# Rounding of a metal–insulator transition by quenched dopants: response to doping, thickness and wall tension

## Problem

A model oxide film has a first-order transition from an insulator to a metal. Without dopants it occurs at a temperature $T_0$, where the entropy per volume rises by $s$, so that the latent heat per volume is $T_0s$. A wall between the phases costs a free energy $\gamma$ per area and cannot bend on lengths shorter than $a$. Immobile dopants are placed independently and at random, with mean density $n$. Each lowers the free energy of the metal relative to the insulator by $\varepsilon$.

The following parameters are assumed, and all numerical results belong to the model: $T_0=$ 350 K, $s=$ 0.5 J/(cm³ K), $\gamma=$ 0.003 J/m², $\varepsilon=$ 50 meV and $a=$ 10 nm. The reference film has $n=$ 3 × 10²⁰ cm⁻³ and thickness $t=$ 5 nm, and is laterally unbounded.

Use these premises:

- The parameters $s$, $\gamma$ and $\varepsilon$ do not depend on temperature or doping, and $\gamma$ does not depend on the direction of the wall. There are no long-range elastic or electrostatic forces.
- Fluctuations of the number of dopants are treated as Gaussian.
- Equilibrium is the domain pattern of lowest free energy.
- For $t\le a$ every domain spans the thickness, so that the film is two-dimensional.

**Questions**

1. Does the doped film keep a latent heat?
2. Estimate the length $L_b$ at which a uniform phase breaks into domains, and the width $\Delta T$ of the transition.
3. Predict, first by reasoning and then by calculation, how the transition temperature $T_c$, $L_b$ and $\Delta T$ respond to each of these changes of the reference film:
   - (a) the dopant density is doubled;
   - (b) the thickness is doubled;
   - (c) the wall tension $\gamma$ is raised by one fifth;
   - (d) a second, independent dopant with the same density and the opposite effect, $-\varepsilon$, is added;
   - (e) the entropy difference $s$ is doubled at fixed $T_0$.
4. What does doubling the dopant density do if the film is replaced by a wire of width $b=$ 10 nm and the same thickness, or by a bulk crystal?

## Solution

### 1. The dopants act as a random field

A region of volume $V$ contains $N=nV+\delta N$ dopants. Independent placement gives $\delta N$ zero mean and variance $nV$. Turning the region from insulator to metal changes the free energy, apart from walls, by

$$\Delta F=-s(T-T_0)V-\varepsilon N=-s(T-T_c)V-\varepsilon\,\delta N,\qquad T_c=T_0-\frac{n\varepsilon}{s}.\tag{1}$$

The mean doping shifts the transition. The fluctuation is a random field that couples to the difference between the phases, as $T-T_c$ does. Its contribution to $\Delta F$ has variance $vV$, with $v=n\varepsilon^2$. For several independent species, means and variances add: $n\varepsilon$ becomes $\sum_i n_i\varepsilon_i$ and $v$ becomes $\sum_i n_i\varepsilon_i^2$.

Set $T=T_c$ and consider a domain of size $L$ in a sample with $d$ extended directions. Let $\Omega$ be the cross-section in the confined directions: $bt$ for the wire, $t$ for the film and 1 for the bulk. Up to shape factors the wall costs $\sigma L^{d-1}$, with $\sigma=\gamma\Omega$. A favourable fluctuation of one standard deviation gains $wL^{d/2}$, with $w=\sqrt{v\Omega}$. This is the Imry–Ma comparison, in the form given by Imry and Wortis for first-order transitions:

$$\frac{\text{gain}}{\text{cost}}\sim\frac{w}{\sigma}\,L^{1-d/2}.\tag{2}$$

For $d=1$ the gain wins at large $L$, however weak the disorder. For $d=3$ the ratio falls with $L$. For the film the ratio is independent of $L$ and is set by the pure number

$$g=\frac{w}{\sigma}=\frac{1}{\gamma}\sqrt{\frac{v}{t}}.\tag{3}$$

The comparison therefore leaves $d=2$ undecided, and the Aizenman–Wehr theorem settles it. In a lattice model with short-range interactions and $d\le2$, a quantity coupled to independent Gaussian fields of nonzero variance has an equilibrium density that is continuous in the mean value of those fields. The theorem includes the state of lowest energy.

Divided into cells that are either metallic or insulating, the film is such a model. The coupled density is the metallic fraction $x$, and the mean field value is proportional to $T-T_c$. Hence $x(T)$ is continuous, and so is the excess entropy per volume, $sx$. **The film has no latent heat for any $v>0$.**

### 2. Breakup length and width

**Domains of fixed shape.** A disc of radius $R$ costs $2\pi R\sigma$, and its random energy has standard deviation $w\sqrt{\pi}\,R$. It lowers the free energy if the fluctuation exceeds $2\sqrt{\pi}/g$ standard deviations. For any $R$ this has the probability

$$p=\tfrac12\operatorname{erfc}\!\left(\frac{\sqrt{2\pi}}{g}\right).$$

A square of side $L$ holds $(L/a)^2$ separate discs of diameter $a$, so the favourable ones are spaced by $L_{\rm disc}=a\,p^{-1/2}$. For $g\to0$ this gives $\ln(L_{\rm disc}/a)\simeq\pi(\sigma/w)^2$. These discs cover a fraction of order $p$ of the film and leave the surrounding phase connected.

**Walls that adapt to the disorder.** A flexible wall can collect gains on many scales. The estimate rests on four further premises:

- The slopes of each deformation are small.
- A deformation goes to the favourable side and gains one standard deviation of the random energy.
- The gains on the scales $\ell=a,2a,4a,\dots$ add, each being evaluated with the bare tension.
- A phase breaks up at the length where the resulting tension vanishes, and persists if that tension stays positive.

Displace the midpoint of a straight segment of length $\ell$ by $h=u\ell$, making a triangle. The wall lengthens by $2\sqrt{\ell^2/4+h^2}-\ell\simeq2h^2/\ell$ and sweeps the area $\ell h/2$. The free energy changes by $E=2\sigma h^2/\ell-w\sqrt{\ell h/2}$, or

$$\frac{E}{\sigma\ell}=2u^2-g\sqrt{\frac u2}.\tag{4}$$

The derivative vanishes at $u_*=2^{-7/3}g^{2/3}$. There the second term equals $-8u_*^2$, so that

$$\frac{E_{\min}}{\sigma\ell}=-6u_*^2=-A\,g^{4/3},\qquad A=\frac{3}{2^{11/3}}.\tag{5}$$

The gain per length is the same on every scale. A wall of length $L$ contains $\log_2(L/a)$ scales, and its tension is

$$\sigma_{\rm eff}(L)=\sigma\left[1-A\,g^{4/3}\log_2\frac La\right].$$

This vanishes at

$$L_b=a\,e^{\Lambda},\qquad \Lambda=\frac{\ln2}{A}\left(\frac{\sigma}{w}\right)^{4/3}=\frac{\ln 2}{A}\left(\frac{\gamma^2t}{v}\right)^{2/3}.\tag{6}$$

The coefficient under these premises is $\ln2/A=$ 2.93. Since $4/3<2$, weak disorder gives $L_b<L_{\rm disc}$: the breakup length is set by the flexible walls.

**Width.** Treat squares of side $L_b$ as patches that switch independently, each as a whole. By (1), a patch of volume $V=tL_b^2$ switches at $T_c-\varepsilon\,\delta N/(sV)$. These temperatures have a Gaussian distribution with standard deviation

$$\Delta T=\frac1s\sqrt{\frac vV}=\frac{1}{sL_b}\sqrt{\frac vt}.\tag{7}$$

The metallic fraction is then

$$x(T)=\tfrac12\left[1+\operatorname{erf}\frac{T-T_c}{\sqrt2\,\Delta T}\right].$$

The entropy $s$ is taken up continuously. The latent heat is replaced by an excess heat capacity per volume $Ts\,dx/dT$, whose value at $T_c$ is $T_cs/(\sqrt{2\pi}\,\Delta T)$.

**Reference film.** Equations (1) and (3) give $T_c=$ 345.2 K and $g=$ 0.654, so that $u_*=$ 0.150. Equation (6) gives $\Lambda=$ 5.17 and $L_b=$ 1.76 µm, which is shorter than $L_{\rm disc}=$ 58 µm. The width is $\Delta T=$ 2.24 mK, and the excess heat capacity at $T_c$ is 3.1 × 10⁴ J/(cm³ K).

### 3. Response of the film

#### By reasoning

The shift of $T_c$ follows the mean of the disorder. The length $L_b$ follows the competition between its variance and the wall tension. The width follows the fluctuation of the dopant density in one patch, which is larger in a smaller patch.

**(a) Twice the dopant density.** The downward shift of $T_c$ doubles. The random energy $w$ grows by $\sqrt2$ at fixed $\sigma$, so fewer scales are needed to cancel the tension and $L_b$ falls. The width grows for two reasons: the disorder is stronger and the patches are smaller.

**(b) Twice the thickness.** The mean doping is unchanged, and so is $T_c$. The wall cost $\sigma$ doubles while $w$ grows by $\sqrt2$, so $g$ falls and $L_b$ rises. The patches are both thicker and wider, and the transition sharpens.

**(c) Higher wall tension.** Equation (1) does not contain $\gamma$, so $T_c$ stays. The cost rises at fixed $w$, so $L_b$ rises and $\Delta T$ falls by the same factor.

**(d) A compensating dopant.** The means cancel, and $T_c$ returns to $T_0$. The variances add, so $v$ doubles as in (a). Compensation removes the shift and broadens the transition.

**(e) Twice the entropy difference.** The balance between walls and disorder at $T_c$ does not contain $s$, so $L_b$ stays. A given free energy is now offset by half the temperature change, which halves both the shift and the width.

#### By calculation

Let primes mark the changed film. If a change multiplies $g^2=v/(\gamma^2t)$ by $r$, equations (6) and (7) give

$$\Lambda'=r^{-2/3}\Lambda,\qquad \frac{L_b'}{L_b}=\exp\!\left[\Lambda\left(r^{-2/3}-1\right)\right],\qquad \frac{\Delta T'}{\Delta T}=\frac{s}{s'}\sqrt{\frac{v't}{vt'}}\;\frac{L_b}{L_b'}.\tag{8}$$

| Case | $r$ | $T_c$ (K) | $\Lambda$ | $L_b$ (µm) | $\Delta T$ (mK) | $\Delta T'/\Delta T$ |
|---|---|---|---|---|---|---|
| reference | 1 | 345.2 | 5.17 | 1.76 | 2.24 | 1 |
| (a) $2n$ | 2 | 340.4 | 3.26 | 0.259 | 21.4 | 9.57 |
| (b) $2t$ | 1/2 | 345.2 | 8.20 | 36.5 | 0.0760 | 0.0340 |
| (c) $6\gamma/5$ | $(5/6)^2$ | 345.2 | 6.59 | 7.28 | 0.539 | 0.241 |
| (d) compensated | 2 | 350.0 | 3.26 | 0.259 | 21.4 | 9.57 |
| (e) $2s$ | 1 | 347.6 | 5.17 | 1.76 | 1.12 | 1/2 |

Every sign agrees with the reasoning. Cases (a) and (b) change $g^2$ by reciprocal factors, but their effects are unequal: (a) divides $L_b$ by 6.77, while (b) multiplies it by the larger factor 20.8. The reason is that $2^{2/3}-1$ exceeds $1-2^{-2/3}$ in the exponent of (8).

For small changes, differentiating the logarithms of (6) and (7) gives

$$d\ln\Delta T=\left(\tfrac12+\tfrac23\Lambda\right)(d\ln v-d\ln t)-\tfrac43\Lambda\,d\ln\gamma-d\ln s.\tag{9}$$

To first order, one percent more dopant widens the transition of the reference film by 3.95 percent. One percent more wall tension narrows it by 6.89 percent. Both sensitivities grow with $\Lambda$, so a cleaner film responds more strongly to the same relative change.

### 4. Response in one and three dimensions

**Wire.** A reversed segment of length $L$ has two walls, which together cost $2\gamma bt$. It gains $\sqrt{vbtL}$. Equating the two gives the domain length $L_1$, and the first form of (7) with $V=btL_1$ gives the width:

$$L_1=\frac{4\gamma^2bt}{v},\qquad \Delta T_1=\frac{v}{2\gamma s\,bt}.\tag{10}$$

At the reference doping, $L_1=$ 93.5 nm and $\Delta T_1=$ 128 mK, which is wider than the transition of the film. Doubling $n$ halves $L_1$ and doubles $\Delta T_1$. The relative response is weaker than in the film, because the domain length depends on $v$ through a power instead of an exponential.

The plot below shows the width against the dopant density on logarithmic axes, from (10) for the wire with $b=$ 10 nm and from (7) for the film, both with $t=$ 5 nm and the assumed $s$, $\gamma$ and $\varepsilon$. The wire follows a straight line of slope 1, while the film has the steeper slope $\tfrac12+\tfrac23\Lambda$ of (9), which grows as the film gets cleaner. The two lower curves show that doubling the thickness or raising the wall tension by one fifth also sharpens the transition of the film most strongly at low doping.

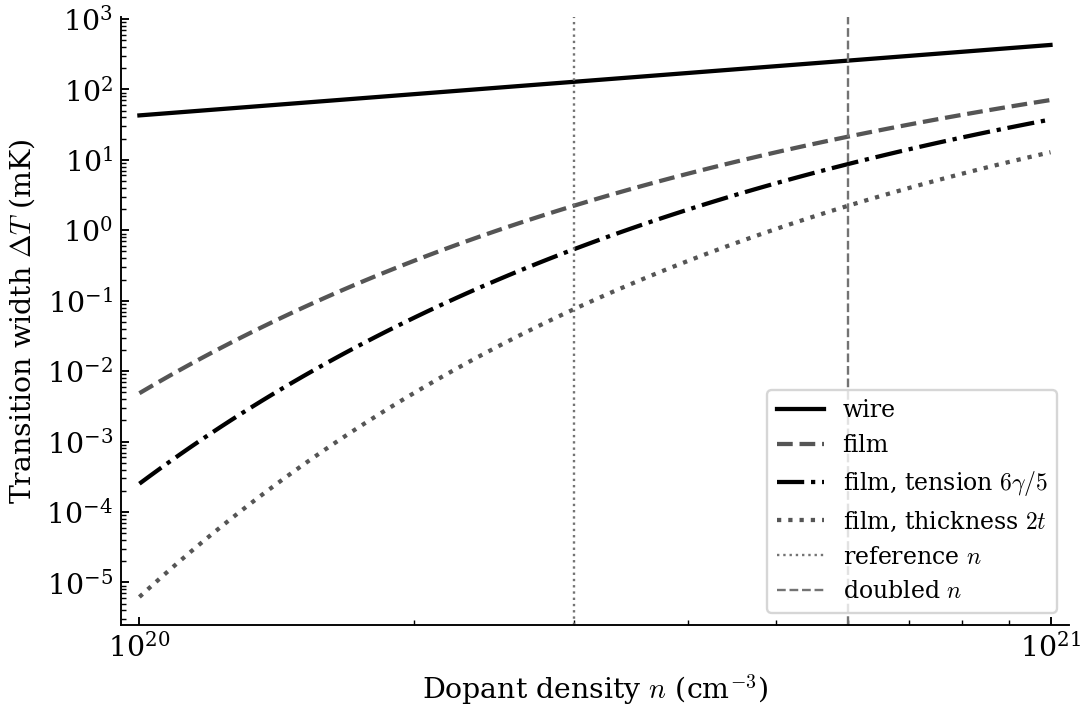

**Bulk.** By (2), large scales contribute less and less, so the total loss of tension should be finite. To calculate it, raise a square piece of wall of side $\ell$ into a pyramid of height $h=u\ell$. For small slopes the area grows by $2h^2$, and the swept volume is $\ell^2h/3$. Then

$$\frac{E}{\gamma\ell^2}=2u^2-g_\ell\sqrt{\frac u2},\qquad g_\ell^2=\frac{2v}{3\gamma^2\ell}.$$

This has the form of (4), so by (5) the scale $\ell$ removes a fraction $Ag_\ell^{4/3}$ of the tension. The sum over $\ell=2^ka$, with $k=0,1,2,\dots$, is a convergent geometric series:

$$D=\frac{A}{1-2^{-2/3}}\left(\frac{2v}{3\gamma^2a}\right)^{2/3}.\tag{11}$$

The tension on the largest scales is $\gamma(1-D)$. It stays positive up to a finite threshold of the dopant density, at which $D=1$:

$$n_*=\frac{3\gamma^2a}{2\varepsilon^2}\left(\frac{1-2^{-2/3}}{A}\right)^{3/2}.\tag{12}$$

For the model $n_*=$ 4.1 × 10²¹ cm⁻³, which is 14 times the reference density. Doubling $n$ raises $D$ from 0.174 to 0.277, still below 1. Under the premises of the estimate, the same doubling that widens the transition by a factor of 2 in the wire and 9.57 in the film lowers $T_c$ in the bulk and leaves its transition first order.